Dear colleague,

The first-order satellite of your annealed superlattice gives the interdiffusion coefficient through

I(t)/I(0) = exp(−8π²Dt/L²),

where I is the satellite intensity, L the superlattice period, t the annealing time and D the interdiffusion coefficient. Below I derive this from stated premises, show how to read D from your data, work out what strain does to first order, and finish with numbers for your Ge/Si0.2Ge0.8 stack.

1. PREMISES AND CONVENTIONS

Let z run along the growth axis and let c(z,t) be the Si fraction. Positions z refer to the mean lattice, so a given atomic plane keeps its z throughout the anneal.

(P1) The composition depends on z and t alone and is periodic: c(z+L,t) = c(z,t).

(P2) Si and Ge exchange on a fixed number of sites. The flux, divided by the site density, is J = −D(c) ∂c/∂z, with D(c) smooth and positive. Contributions to the flux from gradient energy are omitted.

(P3) Either D does not depend on c, or the modulation is small and we keep terms of first order in it.

(P4) X-rays scatter once, and the stack of N whole periods is the sole scatterer. Refraction and absorption inside the stack are omitted.

(P5) The scattering density is linear in composition, ρ(z,t) = ρ₀ + ρ₁c(z,t), with constant ρ₀ and ρ₁ ≠ 0. Displacements of the planes from the mean lattice are set to zero until section 6.

(P6) I is the intensity at the satellite position after subtraction of the background. All scans share one geometry, one incident flux and one measuring temperature.

The Fourier convention is

c(z,t) = Σₘ cₘ(t) exp(ikₘz), with kₘ = 2πm/L,

cₘ(t) = (1/L) ∫₀ᴸ c(z,t) exp(−ikₘz) dz,

where m runs over all integers. I write k = k₁ = 2π/L.

2. FROM THE FLUX LAW TO A LINEAR EQUATION

Conservation of Si atoms reads ∂c/∂t = −∂J/∂z. With (P2) this becomes

∂c/∂t = ∂/∂z [D(c) ∂c/∂z].

First integrate over one period. The right-hand side gives the difference of D(c) ∂c/∂z between z = L and z = 0, which vanishes by periodicity. The mean composition c̄ = c₀ is therefore constant in time.

Now write c = c̄ + εv(z,t), where ε measures the size of the modulation. Expanding D about c̄ gives

D(c̄ + εv) = D(c̄) + εv D′(c̄) + terms of order ε².

Insert this in the diffusion equation. The factor ∂c/∂z = ε ∂v/∂z already carries one power of ε, so the term with D′(c̄) enters at order ε². At order ε there remains

∂v/∂t = D ∂²v/∂z², with D = D(c̄).

Since c̄ is constant, c obeys the same equation:

∂c/∂t = D ∂²c/∂z².   (A)

If D does not depend on c, (A) follows at once, without any expansion and for a modulation of any size.

3. DECAY OF ONE FOURIER COEFFICIENT

Differentiate the definition of cₘ with respect to time and use (A):

dcₘ/dt = (D/L) ∫₀ᴸ (∂²c/∂z²) exp(−ikₘz) dz.

Integrate by parts twice. Each boundary term is a product of L-periodic functions, so its values at z = 0 and z = L cancel. Each integration moves one derivative onto the exponential and changes the sign, and the two signs multiply to +1. The two derivatives of the exponential supply (−ikₘ)² = −kₘ². Hence

dcₘ/dt = −Dkₘ² cₘ.

At constant annealing temperature D is constant in time, and the solution is

cₘ(t) = cₘ(0) exp(−Dkₘ²t).   (B)

An as-grown profile with abrupt interfaces has no second derivative at the steps. Equation (A) then applies for t > 0, where diffusion has smoothed the profile, and (B) extends to t = 0 because cₘ(t) is continuous there.

For m = 1, equation (B) reads

c₁(t) = c₁(0) exp(−4π²Dt/L²).

The starting value must not vanish. Take an alloy layer of thickness w and Si fraction x, with pure Ge in the rest of the period. With the origin at the centre of the alloy layer,

c₁(0) = (x/L) ∫ cos(2πz/L) dz from −w/2 to w/2 = (x/π) sin(πw/L).

This is positive for 0 < w < L, so any such two-layer period has a first-order satellite.

4. FROM THE COEFFICIENT TO THE SATELLITE

By (P4) the scattered amplitude at wavevector transfer q along z is

A(q,t) = ∫ ρ(z,t) exp(−iqz) dz, from z = 0 to z = NL.

Cut the integral into N periods and shift each one back to the interval from 0 to L. Periodicity of ρ gives

A(q,t) = [Σₙ exp(−iqnL)] ∫₀ᴸ ρ(z,t) exp(−iqz) dz, with n = 0, …, N−1.

The first-order satellite of the direct beam sits at q = k = 2π/L. There every term exp(−iqnL) equals 1, and the bracket equals N. In the remaining integral the constant ρ₀ contributes nothing, because exp(−ikz) integrates to zero over a full period. The term ρ₁c contributes ρ₁Lc₁ by the definition of c₁. Therefore

A(k,t) = NLρ₁ c₁(t).

The intensity is I(t) = S|A(k,t)|², where S is a constant scale factor by (P6). In the ratio I(t)/I(0) the factors S, N, L and ρ₁ cancel:

I(t)/I(0) = |c₁(t)|²/|c₁(0)|² = [exp(−4π²Dt/L²)]².

Squaring doubles the exponent, and we arrive at

I(t)/I(0) = exp(−8π²Dt/L²).   (C)

The 8π² thus has two sources: 4π² from the square of the wavevector 2π/L, and 2 from the square of the amplitude.

5. READING D FROM YOUR DATA

Take the logarithm of (C) at two annealing times t₁ < t₂ and subtract:

D = L² ln[I(t₁)/I(t₂)] / [8π²(t₂ − t₁)].

The as-grown scan is not needed; any two scans of the same sample in the series suffice. A plot of ln I against t is a straight line of slope −8π²D/L².

Three consequences matter for the analysis.

First, if the exponent 4π² of the composition amplitude is applied to the intensity by mistake, the D obtained is twice the correct one.

Second, D is proportional to L² at a given measured slope. A small relative error in L therefore enters D doubled.

Third, a temperature ramp can be included. If D depends on time through the furnace temperature, the equation of section 3 becomes dc₁/dt = −k²D(t)c₁. Its solution contains the integral of D, and (C) turns into

I(t)/I(0) = exp[−(8π²/L²) ∫₀ᵗ D(t′) dt′].

Heating and cooling then count with their own values of D.

6. WHAT STRAIN DOES TO FIRST ORDER

So far the planes sat on the mean lattice. Let them now move, and take a single harmonic for the composition:

c = c̄ + a(t) cos(kz), with a(t) = a(0) exp(−Dk²t).

Let the period contain M > 2 planes of spacing d, so that L = Md. In a coherent stack with a fixed in-plane lattice, take the local strain along z to be linear in composition. The displacement u then obeys

∂u/∂z = η(c − c̄), hence u = (ηa/k) sin(kz),

with a constant η. The integration constant is a rigid shift of the stack and has been set to zero.

Plane n has scattering factor f₀ + f₁a cos(knd) and sits at nd + u(nd). Consider the satellite next to the reciprocal-lattice point 2πj/d on the growth axis, with j = 0 for the direct beam and j > 0 for a Bragg peak:

Q = 2πj/d + 2π/L = k(1 + jM).

At the planes exp(−iQnd) = exp(−iknd), since the part 2πjn is a whole number of turns. Expanding the phase factor to first order in the displacement gives

exp[−iQ(nd + u)] ≈ exp(−iknd)(1 − iQu).

Now sum over the M planes of one period. The three sums needed are

Σ exp(−iknd) = 0,
Σ cos(knd) exp(−iknd) = M/2,
Σ sin(knd) exp(−iknd) = −iM/2.

To first order in a, the amplitude per period is

A = f₁aM/2 − iQf₀(ηa/k)(−iM/2)
  = (Ma/2)[f₁ − (1 + jM)ηf₀].

The bracket does not depend on time. As long as it is not zero, it cancels in I(t)/I(0), and (C) holds again. For a given D, the displacements change, to this order, how strong the satellite is, but not how fast it decays.

The condition for the expansion is that the largest phase Q|u| be small:

|ηa|(1 + jM) ≪ 1.

For the direct-beam satellite, j = 0, this requires |ηa| ≪ 1. Next to a Bragg peak the phase is larger by the factor 1 + jM, because the wavevector transfer Q is larger by that factor while the displacements are the same. A modulation that is small for the direct-beam satellite can therefore be too large for the first-order treatment next to a Bragg peak. This is why I use the direct-beam satellite in the example.

7. YOUR SUPERLATTICE AT 600 °C

Take the Ge/Si0.2Ge0.8 superlattice with L = 15 nm, annealed for 10000 s at 600 °C. The model needs two further inputs. I assume D = 1 × 10⁻¹⁸ cm²/s at this temperature, the same for all Si fractions from 0 to 0.2, and an alloy layer of assumed thickness w = 7.5 nm. With D independent of composition, section 2 requires no small modulation. I use the direct-beam satellite under premises (P1) to (P6), with plane displacements omitted.

The decay rate of the intensity is

8π²D/L² = 3.51 × 10⁻⁵ s⁻¹.

Multiplied by the annealing time, this gives an exponent of magnitude 0.351, and therefore

I(t)/I(0) = exp(−0.351) = 0.704.

The composition decays more slowly than the intensity. Its first harmonic has the amplitude 2|c₁|, which starts at (2x/π) sin(πw/L) = 0.127 in Si fraction. It is multiplied by the square root of the intensity ratio, 0.839, and ends at 0.107.

Setting I(t)/I(0) = 1/2 in (C) gives the half-life of the satellite:

t½ = L² ln 2/(8π²D) = 1.98 × 10⁴ s.

Squaring the amplitude, the step in section 4 that doubles the exponent, separates the two decays plotted here against annealing time for L = 15 nm and D = 1 × 10⁻¹⁸ cm²/s. At t½ the intensity has fallen to one half, while the composition amplitude is still at 0.707 of its starting value. The amplitude takes twice as long to reach one half.

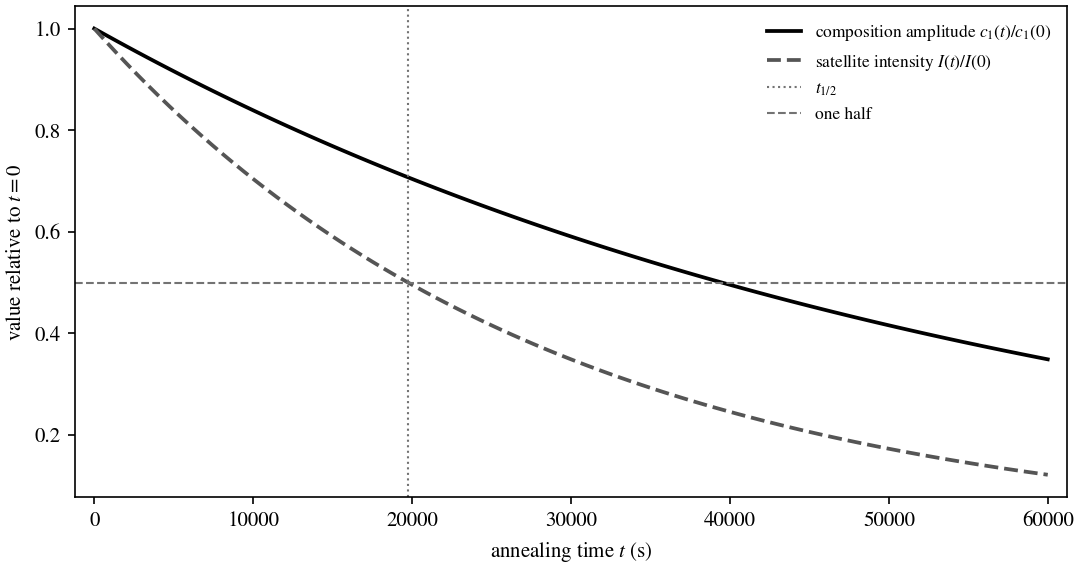

These times belong to the model with the assumed D. In your experiment the measured slope of ln I against t takes the place of that assumption, and section 5 turns it into D.